## Why does silicon recede under an oxide whose thickness stays constant?

> The top of a silicon fin is covered by a thin oxide cap during an HBr/O₂ overetch. The plasma etches the oxide from above at a constant rate. At the same time, ion-assisted oxidation grows new oxide at the silicon interface, at a rate that falls exponentially with the oxide thickness. What thickness does the oxide approach, and how does it get there? How fast does the silicon underneath recede, and how much is lost in an overetch of finite length?

## Answer

Let $k e^{-d/L}$ be the growth rate of an oxide of thickness $d$, and $r$ its etch rate. For $k>r$ the thickness tends to

$$d_*=L\ln\frac{k}{r},$$

and the silicon then recedes at the steady rate $\beta r$. Here $\beta$ is the thickness of silicon consumed per unit thickness of oxide grown. With assumed densities of 5.0 × 10²² silicon atoms per cm³ in the fin and 2.2 × 10²² silicon atoms per cm³ in the oxide, $\beta$ = 0.44. A constant oxide thickness therefore means that growth balances etching, and this growth consumes silicon.

### 1. Premises and conventions

The fin top is treated as a flat surface in one dimension, with these premises:

1. **Growth.** Oxidation adds oxide thickness at the rate $g(d)=k e^{-d/L}$. The constant $k>0$ is the growth rate extrapolated to zero thickness, and $L>0$ is the thickness over which the growth rate falls by a factor $e$.
2. **Etching.** The plasma removes oxide from its outer surface at the constant rate $r>0$, as long as oxide is present.
3. **One kind of oxide.** The original cap and the newly grown oxide have the same density and the same etch rate.
4. **Silicon budget.** Silicon leaves the fin top by being oxidised first. All silicon oxidised at the interface enters the oxide directly above it.
5. **Constant conditions.** $k$, $L$, $r$ and the two densities do not change during the overetch.

Both $k$ and $r$ are rates of *oxide* thickness. The initial thickness is $d(0)=d_0\ge 0$.

Depth $z$ is counted positive into the silicon, from the initial position of the interface. The interface lies at $z=s(t)$ with $s(0)=0$, so $s$ is the silicon recess. The outer oxide surface lies at $z_{\rm o}=s-d$.

### 2. How much silicon does the oxide consume?

Let $N_{\rm Si}$ be the number of silicon atoms per volume of the fin, and $N_{\rm ox}$ the number of silicon atoms per volume of oxide. In a time $dt$ the interface advances by $ds$ and releases $N_{\rm Si}\,ds$ silicon atoms per area. By premise 4 these atoms appear in new oxide of thickness $g\,dt$, which holds $N_{\rm ox}\,g\,dt$ silicon atoms per area. Equating the two numbers gives

$$\frac{ds}{dt}=\beta g,\qquad \beta=\frac{N_{\rm ox}}{N_{\rm Si}}.$$

The factor $\beta$ converts an oxide thickness into the silicon thickness with the same number of silicon atoms.

### 3. The equation for the oxide thickness

Growth adds thickness and etching removes it:

$$\frac{dd}{dt}=k e^{-d/L}-r. \tag{1}$$

This equation is nonlinear in $d$, but it becomes linear in the variable

$$u=e^{d/L}.$$

By the chain rule, and with $e^{-d/L}=1/u$,

$$\frac{du}{dt}=\frac{u}{L}\frac{dd}{dt}=\frac{u}{L}\left(\frac{k}{u}-r\right)=\frac{k-ru}{L}.$$

Now subtract the constant $k/r$ and set $w=u-k/r$. Since $k-ru=-rw$,

$$\frac{dw}{dt}=-\frac{r}{L}\,w .$$

Multiplication by $e^{rt/L}$ turns this into $\frac{d}{dt}\left(w\,e^{rt/L}\right)=0$. The bracket keeps its initial value, so $w(t)=w(0)e^{-rt/L}$. In terms of the thickness,

$$\boxed{\,e^{d/L}=\frac{k}{r}+\left(e^{d_0/L}-\frac{k}{r}\right)e^{-rt/L}\,} \tag{2}$$

At $t=0$ the terms in $k/r$ cancel and $d=d_0$, as required. The result applies while $d\ge0$, that is, while $u\ge1$. Whether this condition lasts depends on $k/r$.

### 4. Three cases

**Growth can outrun etching: $k>r$.** Write $E=e^{-rt/L}$ and $u_0=e^{d_0/L}$, and rearrange (2) as

$$u=(1-E)\frac{k}{r}+E\,u_0 .$$

For $t\ge0$ we have $0<E\le1$, so $u$ is a weighted mean of $k/r$ and $u_0$. Neither is below 1, so $u\ge1$ at all times and the solution remains valid. As $t$ grows, $E$ falls steadily from 1 towards 0. Hence $u$ moves monotonically from $u_0$ to $k/r$, and

$$d\to d_*=L\ln\frac{k}{r}.$$

A cap thinner than $d_*$ thickens and a cap thicker than $d_*$ thins. Both approach the same final thickness.

**Equal rates: $k=r$.** Equation (2) becomes $u=1+(u_0-1)E$. An initial film thins towards zero thickness but retains a positive thickness at every finite time.

**Etching wins: $k<r$.** The right side of (1) is negative for every $d\ge0$, so the film thins until it is gone. Setting $u=1$ in (2) gives the clearing time

$$t_{\rm c}=\frac{L}{r}\ln\frac{r e^{d_0/L}-k}{r-k}. \tag{3}$$

As $k\to0$ this becomes $d_0/r$, the time to etch a cap that does not regrow. Solution (2) ends at $t_{\rm c}$, because premise 2 requires oxide to be present. The rest of this answer takes $k>r$.

### 5. How quickly is the steady thickness approached?

Divide (2) by $k/r=e^{d_*/L}$ and take the logarithm:

$$d-d_*=L\ln\left[1+\left(\frac{r}{k}e^{d_0/L}-1\right)e^{-rt/L}\right].$$

At late times the second term in the bracket tends to zero. Since $\ln(1+y)/y\to1$ as $y\to0$, the deviation from $d_*$ then decays as $e^{-rt/L}$, with the time constant

$$\tau=\frac{L}{r}.$$

The same constant follows from the slope of the right side of (1) at $d_*$:

$$\left.\frac{d}{dd}\left(k e^{-d/L}-r\right)\right|_{d_*}=-\frac{k}{L}e^{-d_*/L}=-\frac{r}{L}.$$

The negative sign shows that the steady thickness is stable. The growth constant $k$ sets where the thickness settles, but it drops out of the time constant.

### 6. The silicon recess

Equation (1) says that the growth rate is $g=r+dd/dt$. Insert this into $ds/dt=\beta g$ and integrate from $0$ to $t$:

$$\boxed{\,s(t)=\beta\left[rt+d(t)-d_0\right]\,} \tag{4}$$

The first term is the silicon that has left with the etched oxide. The remaining terms are the change in the silicon stored in the film. If the film thickens, the fin supplies that additional silicon too. If it thins, the cap supplies part of the silicon that is etched away.

To display the dependence on the inputs, write $d=L\ln u$ and $rt=L\ln e^{rt/L}$. Then

$$rt+d-d_0=L\ln\frac{u\,e^{rt/L}}{u_0}.$$

From (2), $u\,e^{rt/L}=u_0+\frac{k}{r}\left(e^{rt/L}-1\right)$. Therefore

$$s(t)=\beta L\ln\left[1+\frac{k}{r}e^{-d_0/L}\left(e^{rt/L}-1\right)\right]. \tag{5}$$

Three consequences follow from this form:

- **A thicker cap reduces the recess** at fixed time, because $e^{-d_0/L}$ decreases with $d_0$.
- **A larger growth constant increases the recess** at fixed time, because the bracket increases with $k$.
- **A larger oxide etch rate increases the recess** at fixed time. To see this, write
$$\frac{e^{rt/L}-1}{r}=\frac1L\int_0^t e^{rt'/L}\,dt',$$
whose integrand increases with $r$ for every $t'>0$.

In the limit $r\to0$ the integral gives $t/L$, and (5) becomes

$$s=\beta L\ln\left(1+\frac{kt}{L}e^{-d_0/L}\right).$$

Without etching, the recess grows logarithmically and its rate falls towards zero. With etching, oxide is removed continually and the recess rate tends to a positive value.

### 7. The steady recess rate

Once $d\to d_*$, the growth rate tends to $k e^{-d_*/L}=r$. Hence

$$\boxed{\,\frac{ds}{dt}\to\beta r\,}$$

The steady rate contains neither $k$ nor $L$. The film adjusts its thickness until growth equals etching, whatever the growth constant, provided $k>r$.

The growth constant still affects the total loss. At late times (4) approaches

$$s\simeq\beta\left[rt+L\ln\frac{k}{r}-d_0\right]. \tag{6}$$

Raising $k$ to $k'$ at fixed $r$ and $L$ adds $\beta L\ln(k'/k)$ to this late-time recess. The addition is a fixed offset and does not grow with time.

The outer oxide surface gives a second view of the balance. From $z_{\rm o}=s-d$,

$$\frac{dz_{\rm o}}{dt}=\beta g-(g-r)=r-(1-\beta)g. \tag{7}$$

In the steady state $g=r$, and this also equals $\beta r$. Both faces of the oxide move into the fin at the same speed, which is why the thickness between them stays constant. Although oxide is etched at rate $r$, expansion of the newly grown oxide lifts the film at rate $(1-\beta)r$, leaving a net descent at $\beta r$.

### 8. Overetch time for a permitted recess

Equation (5) can be solved for time. Divide by $\beta L$, exponentiate and isolate $e^{rt/L}$:

$$t(s)=\frac{L}{r}\ln\left[1+\frac{r}{k}e^{d_0/L}\left(e^{s/(\beta L)}-1\right)\right]. \tag{8}$$

This is the overetch time at which the recess reaches $s$.

### 9. Numerical illustration: an oxide-capped fin top

Take a model fin with a cap of $d_0$ = 2 nm and an HBr/O₂ overetch lasting 90 s. The assumed rate parameters are $L$ = 1 nm, $r$ = 0.02 nm/s and $k$ = 0.4 nm/s. The densities are those assumed at the start, so $\beta$ = 0.44. The results belong to this model.

**Steady state.** The ratio $k/r$ is 20, so growth can outrun etching. The steady thickness is

$d_*=L\ln(k/r)$ = 3.00 nm,

the time constant is $L/r$ = 50 s, and the steady recess rate is $\beta r$ = 0.0088 nm/s. The cap starts thinner than $d_*$, so it thickens.

**Course of the overetch.** Equation (2) gives the thickness, equation (5) the recess, and $\beta k e^{-d/L}$ the recess rate. The table also follows the model beyond the chosen overetch time:

| Time (s) | Oxide thickness (nm) | Silicon recess (nm) | Recess rate (nm/s) |
|---:|---:|---:|---:|
| 0 | 2.00 | 0 | 0.0238 |
| 30 | 2.57 | 0.52 | 0.0135 |
| 90 | 2.89 | 1.18 | 0.0098 |
| 300 | 2.99 | 3.08 | 0.0088 |

**Where the lost silicon went.** After 90 s, equation (4) divides the recess into two parts. The etched oxide accounts for $\beta rt$ = 0.79 nm of silicon. The thickening of the film accounts for $\beta(d-d_0)$ = 0.39 nm. Together they give

$s$ = 1.18 nm.

Using the steady rate from the beginning would omit the second part and underestimate the loss.

**Motion of the outer surface.** At the start, $(1-\beta)g$ exceeds $r$, so by (7) the oxide surface first rises. By 90 s it is descending, and its net drop since the start is $s-(d-d_0)$ = 0.30 nm. This is less than the silicon recess because the oxide has thickened.

The approach to a common speed of both oxide faces, derived from (7), is shown by their heights $-z$ against time, for $d_0$ = 2 nm, $L$ = 1 nm, $r$ = 0.02 nm/s, $k$ = 0.4 nm/s and $\beta$ = 0.44. The outer surface rises slightly before it descends, while the silicon interface recedes from the start. At late times the two curves run nearly parallel, and the vertical distance between them, the oxide thickness, approaches $d_*$ = 3.00 nm.

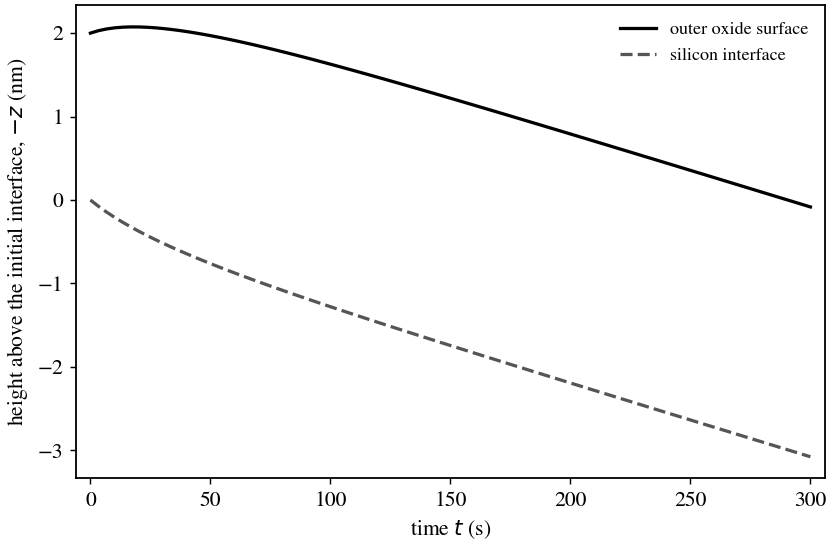

**Time limit.** If the permitted recess is 1 nm, equation (8) gives an overetch time of 71.9 s. Dividing the same recess by the steady rate would give 114 s, which is too long because the silicon recedes faster while the oxide is still thinner than $d_*$.